Dear colleague,

The eight problems below show you that Fermi smearing caps the response of the density matrix to the Fock matrix at $1/(4k_BT)$, that this cap makes the self-consistent-field (SCF) iteration converge above a definite temperature, and what that temperature is for a model of bcc lithium on a finite $k$ mesh.

I work with $N$ electrons in $M$ orthonormal spin orbitals $\phi_p$, with $0<N<M$, and write $\theta=k_BT>0$. A density matrix $D$ is a Hermitian $M\times M$ matrix with trace $N$ and eigenvalues (occupations) in $[0,1]$. These matrices form a compact convex set $\mathcal D$. For Hermitian matrices I use the inner product $\langle X,Y\rangle=\mathrm{Tr}\,XY$ and the Frobenius norm $\|X\|=(\sum_{pq}|X_{pq}|^2)^{1/2}$.

Let $h$ be the one-electron matrix and $(pq|rs)$ the repulsion integral between $\phi_p^*\phi_q$ and $\phi_r^*\phi_s$, spin sums included. The Hartree--Fock energy and the two-electron map $G$ are
\begin{equation}\label{eq:energy}
E=\mathrm{Tr}\,hD+\tfrac12\mathrm{Tr}\,D\,G(D),\qquad
G(D)_{pq}=\sum_{rs}\big[(pq|rs)-(ps|rq)\big]D_{sr}.
\end{equation}
The map $G$ is linear, and the symmetry $(pq|rs)=(rs|pq)$ makes it self-adjoint. Hence $\delta E=\mathrm{Tr}\,F\,\delta D$, with the Fock matrix $F=h+G(D)$. By $|G|$ I mean the maximum of $\|G(X)\|/\|X\|$ over nonzero Hermitian $X$, which is the largest modulus of an eigenvalue of $G$. The entropy is
\begin{equation}
S=-k_B\,\mathrm{Tr}\big[D\ln D+(1-D)\ln(1-D)\big].
\end{equation}

\section*{Problem 1. The occupations}

Minimise $A=E-TS$ on $\mathcal D$, and turn the resulting condition into an iteration.

\textbf{Solution.} Since $A$ is continuous on a compact set, it has a minimum. Suppose that some occupation is $0$ or $1$, and move $D$ a small fraction $u$ of the way towards $(N/M)\mathbf 1$. The entropy gains a term proportional to $-u\ln u$, which outweighs all changes of order $u$, so $A$ falls. At the minimum every occupation therefore lies strictly between $0$ and $1$, and we may differentiate:
\begin{equation}
\delta A=\mathrm{Tr}\big\{\big[F+\theta\ln D-\theta\ln(1-D)\big]\delta D\big\}.
\end{equation}
This vanishes for every traceless $\delta D$, so the square bracket is a multiple $\mu\mathbf 1$ of the unit matrix. Solving for $D$ gives
\begin{equation}\label{eq:fermi}
D=f(F),\qquad f(e)=\frac{1}{e^{(e-\mu)/\theta}+1}
=\frac12\Big(1-\tanh\frac{e-\mu}{2\theta}\Big).
\end{equation}
Thus $D$ shares the eigenvectors of $F$, and a level $e_p$ has the Fermi occupation $f_p=f(e_p)$.

The sum $\sum_pf_p$ rises strictly from $0$ to $M$ as $\mu$ increases, so the condition $\sum_pf_p=N$ fixes one $\mu$ for each Hermitian $F$. Call the resulting density matrix $P(F)$. The SCF iteration is
\begin{equation}\label{eq:map}
D_{j+1}=\Phi(D_j),\qquad \Phi(D)=P\big(h+G(D)\big).
\end{equation}
It maps $\mathcal D$ into itself, and every minimum of $A$ is one of its fixed points.

\section*{Problem 2. The response at fixed chemical potential}

Find the first-order change of $f(F)$ under a change $\delta F$ with $\mu$ held fixed, and bound its coefficients.

\textbf{Solution.} Take a contour that encloses the eigenvalues of $F$ and none of the poles of $f$, which lie at least $\pi\theta$ from the real axis. Cauchy's formula reads
\begin{equation}
f(F)=\frac{1}{2\pi i}\oint f(\zeta)\,(\zeta-F)^{-1}\,d\zeta .
\end{equation}
The inverse changes by $(\zeta-F)^{-1}\delta F\,(\zeta-F)^{-1}$. In the eigenbasis of $F$ this has the elements $\delta F_{pq}/[(\zeta-e_p)(\zeta-e_q)]$, and the residues give
\begin{equation}\label{eq:response}
\delta D_{pq}=\frac{f_p-f_q}{e_p-e_q}\,\delta F_{pq}\equiv-w_{pq}\,\delta F_{pq}.
\end{equation}
When $e_p=e_q$, the diagonal included, the pole is double and the quotient becomes $f'(e_p)$, so that $w_{pq}=f_p(1-f_p)/\theta$.

Now put $x_p=(e_p-\mu)/2\theta$. The second form of $f$ in \eqref{eq:fermi} yields
\begin{equation}\label{eq:average}
w_{pq}=\frac{1}{4\theta}\,\frac{\tanh x_p-\tanh x_q}{x_p-x_q}
=\frac{1}{4\theta}\int_0^1\frac{du}{\cosh^2[x_q+u(x_p-x_q)]},
\end{equation}
and the integral covers equal levels too. Its integrand is positive and at most $1$. Therefore
\begin{equation}\label{eq:bound}
0<w_{pq}\le\frac{1}{4\theta},
\end{equation}
with equality when both levels sit at $\mu$.

You can see the cutoff in two levels at $\mu\pm\Delta/2$, for which
\begin{equation}
w=\frac{\tanh(\Delta/4\theta)}{\Delta}.
\end{equation}
Letting $\theta\to0$ at fixed gap gives $1/\Delta$, which diverges as the gap closes. Letting $\Delta\to0$ at fixed $\theta$ gives the finite value $1/(4\theta)$.

\section*{Problem 3. The response at fixed electron number}

Show that the bound survives when $\mu$ adjusts to conserve $N$, and extend it to finite changes of $F$.

\textbf{Solution.} The matrix $f(F)$ depends on $F-\mu\mathbf 1$, so we replace $\delta F_{pq}$ in \eqref{eq:response} by $\delta F_{pq}-\delta_{pq}\,\delta\mu$. The condition $\mathrm{Tr}\,\delta D=0$ then determines $\delta\mu$:
\begin{equation}\label{eq:fixedN}
\delta D_{pq}=-w_{pq}\big(\delta F_{pq}-\delta_{pq}\,\delta\mu\big),\qquad
\delta\mu=\frac{\sum_pw_{pp}\,\delta F_{pp}}{\sum_pw_{pp}}.
\end{equation}
The denominator is positive, so $\mu$ and $P$ are smooth functions of $F$ by the implicit function theorem. Write \eqref{eq:fixedN} as $\delta D=-K\,\delta F$. Because $w_{pq}$ is real and symmetric, the linear map $K$ is self-adjoint, with the quadratic form
\begin{equation}
\langle X,KX\rangle=\sum_{pq}w_{pq}|X_{pq}|^2
-\frac{\big(\sum_pw_{pp}X_{pp}\big)^2}{\sum_pw_{pp}}.
\end{equation}
By the Cauchy--Schwarz inequality the subtracted term is at most $\sum_pw_{pp}X_{pp}^2$, so the form is non-negative. Dropping that term and using \eqref{eq:bound} shows that the form is at most $\|X\|^2/(4\theta)$. All eigenvalues of $K$ thus lie between $0$ and $1/(4\theta)$, whatever the spectrum of $F$.

For a finite change, integrate $\delta D=-K\,\delta F$ along the straight line from $F$ to $F'$. The bound holds at each point of that line, and so
\begin{equation}\label{eq:lipschitz}
\|P(F')-P(F)\|\le\frac{\|F'-F\|}{4\theta}.
\end{equation}

\section*{Problem 4. The contraction}

Find a temperature above which the iteration \eqref{eq:map} converges from every start in $\mathcal D$.

\textbf{Solution.} The Fock matrices of $D$ and $D'$ differ by $G(D'-D)$, whose norm is at most $|G|\,\|D'-D\|$. With \eqref{eq:lipschitz} this gives
\begin{equation}\label{eq:kappa}
\|\Phi(D')-\Phi(D)\|\le\kappa\,\|D'-D\|,\qquad \kappa=\frac{|G|}{4\theta}.
\end{equation}
The spin-orbital SCF map is therefore a contraction when
\begin{equation}\label{eq:criterion}
k_BT>\frac{|G|}{4}.
\end{equation}
Since $\mathcal D$ is closed and is mapped into itself, Banach's fixed-point theorem supplies a unique fixed point $D_*$, and
\begin{equation}\label{eq:error}
\|D_j-D_*\|\le\kappa^j\,\|D_0-D_*\|
\end{equation}
for every start $D_0$. By Problem 1 a minimum of $A$ exists and is a fixed point, so $D_*$ is the unique minimum. The premises were a finite orthonormal basis, the energy \eqref{eq:energy} and a fixed $N$; no gap was assumed.

\section*{Problem 5. One site}

Take one spatial orbital with two spin states, $h=0$, $N=1$, and an assumed repulsion integral $U>0$. Find $|G|$, and show that the factor $1/4$ in \eqref{eq:criterion} cannot be lowered.

\textbf{Solution.} In the spin indices $(pq|rs)=U\delta_{pq}\delta_{rs}$. For a $2\times2$ matrix $d$, equation \eqref{eq:energy} becomes
\begin{equation}\label{eq:site}
G(d)=U\big(\mathbf 1\,\mathrm{Tr}\,d-d\big).
\end{equation}
The unit matrix, which describes charge, has the eigenvalue $+U$. The three Pauli matrices, which describe spin, have the eigenvalue $-U$. Hence $|G|=U$.

Start from $d=(\mathbf 1+m\sigma_z)/2$, with spin polarisation $m$. The Fock levels are $U(1\mp m)/2$, so $\mu=U/2$, and one step produces the polarisation
\begin{equation}
m'=\tanh\frac{Um}{4\theta}.
\end{equation}
Its slope at $m=0$ is $U/(4\theta)=\kappa$. For $\theta<U/4$ this slope exceeds $1$, while $m'<1$ at $m=1$. There are then two more fixed points, of opposite polarisation, and the map cannot be a contraction. A criterion of the form \eqref{eq:criterion} that covers all $h$ and $G$ therefore admits no factor smaller than $1/4$.

\section*{Problem 6. A model of bcc lithium on a mesh}

For your lithium I take a model metal: a rigid bcc lattice with cube edge $a$, one electron per site, and one orthonormal $s$ orbital per site with zero site energy. An assumed hopping element $-t$, with $t>0$, joins nearest neighbours, and the on-site $U$ of Problem 5 is the sole two-electron integral. Impose periodic boundary conditions on $n\times n\times n$ cubes, $n\ge3$, and allow every density matrix of this block. Find $|G|$, the levels and a fixed point.

\textbf{Solution.} The block has $N_s=2n^3$ sites, so $N=N_s$ and $M=2N_s$. The map $G$ acts on each $2\times2$ site block of $D$ as in \eqref{eq:site}, and sends the elements between different sites to zero. Its eigenvalues are $U$, $-U$ and $0$, and $|G|=U$ on every mesh.

The eigenvectors of $h$ are Bloch waves on the mesh $\mathbf k=(2\pi/na)(\nu_1,\nu_2,\nu_3)$, with integers $0\le\nu_1<2n$ and $0\le\nu_2,\nu_3<n$. Summing over the eight neighbours at $(\pm1,\pm1,\pm1)a/2$ gives
\begin{equation}
\varepsilon_{\mathbf k}=-8t\prod_{i=1}^3\cos\frac{\pi\nu_i}{n}.
\end{equation}
Adding $\mathbf Q=(2\pi/a)(1,0,0)$ shifts $\nu_1$ by $n$, so $\varepsilon_{\mathbf k+\mathbf Q}=-\varepsilon_{\mathbf k}$. Let $\ell$ be the integer part of $(n-1)/2$. The nonzero levels form pairs $\pm\eta_\nu$, and a fraction $z$ of the mesh points has zero energy:
\begin{equation}\label{eq:levels}
\eta_\nu=8t\prod_{i=1}^3\cos\frac{\pi\nu_i}{n}\quad(-\ell\le\nu_i\le\ell),\qquad
z=1-\Big(\frac{2\ell+1}{n}\Big)^3 .
\end{equation}
For even $n$ one has $z>0$, and the half-filled band has no gap. For odd $n$ one has $z=0$, the smallest cosine is $\sin(\pi/2n)$, and the mesh leaves the gap
\begin{equation}\label{eq:gap}
\Delta=16\,t\,\sin^3\frac{\pi}{2n},
\end{equation}
which closes as you refine the mesh.

Now try $F=h+(U/2)\mathbf 1$. Its levels are symmetric about $U/2$, so $\mu=U/2$ gives $N_s$ electrons. Translation and spin symmetry make each site block of $P(F)$ equal to $\mathbf 1/2$, and \eqref{eq:site} returns the shift $U/2$. This uniform, unpolarised density matrix $\bar D$ is a fixed point at every $\theta$.

\section*{Problem 7. The convergence factor on the mesh}

Linearise the iteration at $\bar D$ and find the largest modulus $\rho$ of its eigenvalues.

\textbf{Solution.} One step multiplies a small error by $-KG$. Since $G$ reads and writes site blocks, the nonzero eigenvalues are those of the map induced on these blocks. Consider a change of the Fock matrix equal to $\sigma\,e^{i\mathbf q\cdot\mathbf R}$ on the site at $\mathbf R$, where $\sigma$ is the unit matrix or a Pauli matrix. It couples $\mathbf k$ to $\mathbf k+\mathbf q$. By \eqref{eq:fixedN} the site blocks of $D$ change by $-\chi_{\mathbf q}$ times the same pattern, where
\begin{equation}
\chi_{\mathbf q}=\frac{1}{N_s}\sum_{\mathbf k}w_{\mathbf k+\mathbf q,\mathbf k}.
\end{equation}
The exception is the uniform charge pattern, which $\delta\mu$ cancels; for the other patterns $\delta\mu=0$. The nonzero eigenvalues are thus $-U\chi_{\mathbf q}$ for charge waves with $\mathbf q\ne0$ and $+U\chi_{\mathbf q}$ for spin waves.

To find the largest $\chi_{\mathbf q}$, define $\lambda(\varepsilon)=\tanh(\varepsilon/2\theta)/(2\varepsilon)$, with $\lambda(0)=1/(4\theta)$. The occupation of a band level is then $\frac12-\varepsilon\lambda(\varepsilon)$. For two levels $\varepsilon\ne\varepsilon'$, with values $\lambda$ and $\lambda'$,
\begin{equation}
w=\frac{\varepsilon\lambda-\varepsilon'\lambda'}{\varepsilon-\varepsilon'}
=\frac{\lambda+\lambda'}{2}
+\frac{(\lambda-\lambda')(\varepsilon^2-\varepsilon'^2)}{2(\varepsilon-\varepsilon')^2}.
\end{equation}
Equation \eqref{eq:average} with $x_q=0$ shows that $\lambda$ is even and decreases with $|\varepsilon|$. The last term is therefore never positive, and it vanishes for $\varepsilon'=-\varepsilon$. By continuity $w\le(\lambda+\lambda')/2$ holds for equal levels as well. Summing over the mesh gives $\chi_{\mathbf q}\le N_s^{-1}\sum_{\mathbf k}\lambda(\varepsilon_{\mathbf k})$, with equality at $\mathbf q=\mathbf Q$, the pattern with opposite signs on cube corners and cube centres. In terms of \eqref{eq:levels},
\begin{equation}\label{eq:rho}
\rho=U\chi_{\mathbf Q}
=U\Big[\frac{z}{4\theta}+\frac{1}{n^3}\sum_\nu\frac{\tanh(\eta_\nu/2\theta)}{2\eta_\nu}\Big]
<\frac{U}{4\theta}.
\end{equation}
By the linearisation theorem for smooth maps, $\bar D$ attracts nearby starts if $\rho<1$ and is unstable if $\rho>1$.

As $\theta\to0$, $\rho$ diverges like $Uz/(4\theta)$ on an even mesh. On an odd mesh the sum factorises, and $\rho$ tends to
\begin{equation}\label{eq:cold}
\rho_0=\frac{U}{16t}\Big[\frac1n\sum_{\nu=-\ell}^{\ell}\frac{1}{\cos(\pi\nu/n)}\Big]^3 .
\end{equation}
Because $\cos(\pi\nu/n)\le\pi(n-2|\nu|)/(2n)$, the square bracket exceeds $(4/\pi)[1+\frac13+\dots+\frac1{n-2}]$, which grows without limit with $n$. Without smearing, refining the mesh thus drives the factor to infinity. With smearing, it stays below $U/(4\theta)$ on every mesh.

\section*{Problem 8. The smearing the lithium model needs}

Take the assumed values $t=0.5$~eV and $U=2$~eV, so that the numbers below belong to the model and are not measured properties of lithium. Find the smearing that guarantees convergence. For $n=3$ to $6$, compare $\theta_1=0.05$~eV with $\theta_2=0.6$~eV, and find the value $\theta_*$ at which $\rho=1$.

\textbf{Solution.} With $|G|=U$, criterion \eqref{eq:criterion} asks for $\theta$ above 0.500~eV, a smearing temperature of 5802~K. The factor \eqref{eq:rho} falls strictly towards zero as $\theta$ rises, so it crosses $1$ at most once. Equations \eqref{eq:levels}, \eqref{eq:gap} and \eqref{eq:rho} give the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ & $N_s$ & $z$ & $\Delta$ (eV) & $\rho(\theta_1)$ & $\rho(\theta_2)$ & $\theta_*$ (eV)\\
\hline
3 & 54 & 0 & 1 & 1.16 & 0.649 & 0.250\\
4 & 128 & 0.578 & 0 & 6.00 & 0.679 & 0.368\\
5 & 250 & 0 & 0.236 & 1.87 & 0.669 & 0.326\\
6 & 432 & 0.421 & 0 & 4.66 & 0.672 & 0.348\\
\hline
\end{tabular}
\end{center}

Without smearing, \eqref{eq:cold} gives $\rho_0=1.16$ for $n=3$ and $\rho_0=1.97$ for $n=5$, so the gaps of these meshes do not stabilise $\bar D$. At $\theta_1$ the bound is $\kappa=10$, and $\rho$ exceeds $1$ on all four meshes. A small corner--centre spin wave then grows with a fixed sign, and the corresponding charge wave grows while changing sign at each step. On the even meshes the levels at the Fermi energy supply most of $\rho(\theta_1)$, namely 5.78 for $n=4$ and 4.21 for $n=6$.

Each $\theta_*$ lies below $U/4$, as the inequality in \eqref{eq:rho} requires. Between $\theta_*$ and $U/4$ you have convergence from starts close to $\bar D$, with a threshold that depends on the mesh.

The plot below shows $\rho$ against $\theta$ on logarithmic axes for the four meshes, together with the bound $\kappa=U/(4\theta)$, at $t=0.5$ eV and $U=2$ eV. As $\theta\to0$, you see $\rho$ grow like $1/\theta$ on the even meshes and level off at $\rho_0>1$ on the odd ones. Every $\rho$ curve stays below the bound and crosses $1$ at its own $\theta_*$, before $\kappa$ does so at $U/4=0.500$ eV.

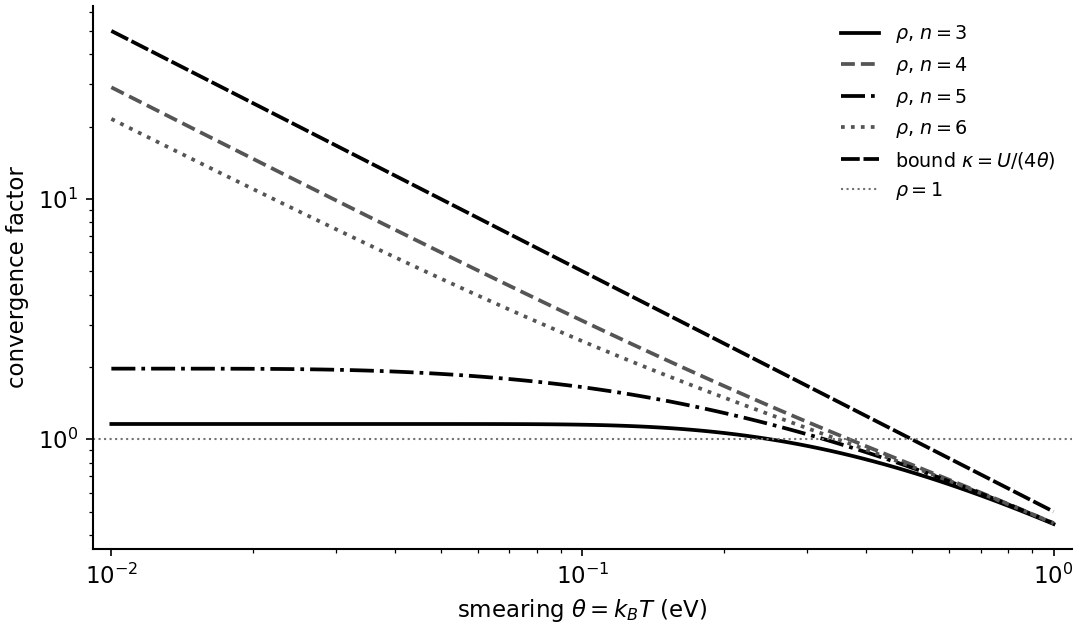

At $\theta_2$ the criterion holds, with $\kappa=0.833$. The uniform state $\bar D$ is then the unique fixed point and the unique minimum of $E-TS$. By \eqref{eq:error}, 76 steps reduce your initial error by at least six orders of magnitude, from every start and on every mesh of the model, with or without a gap.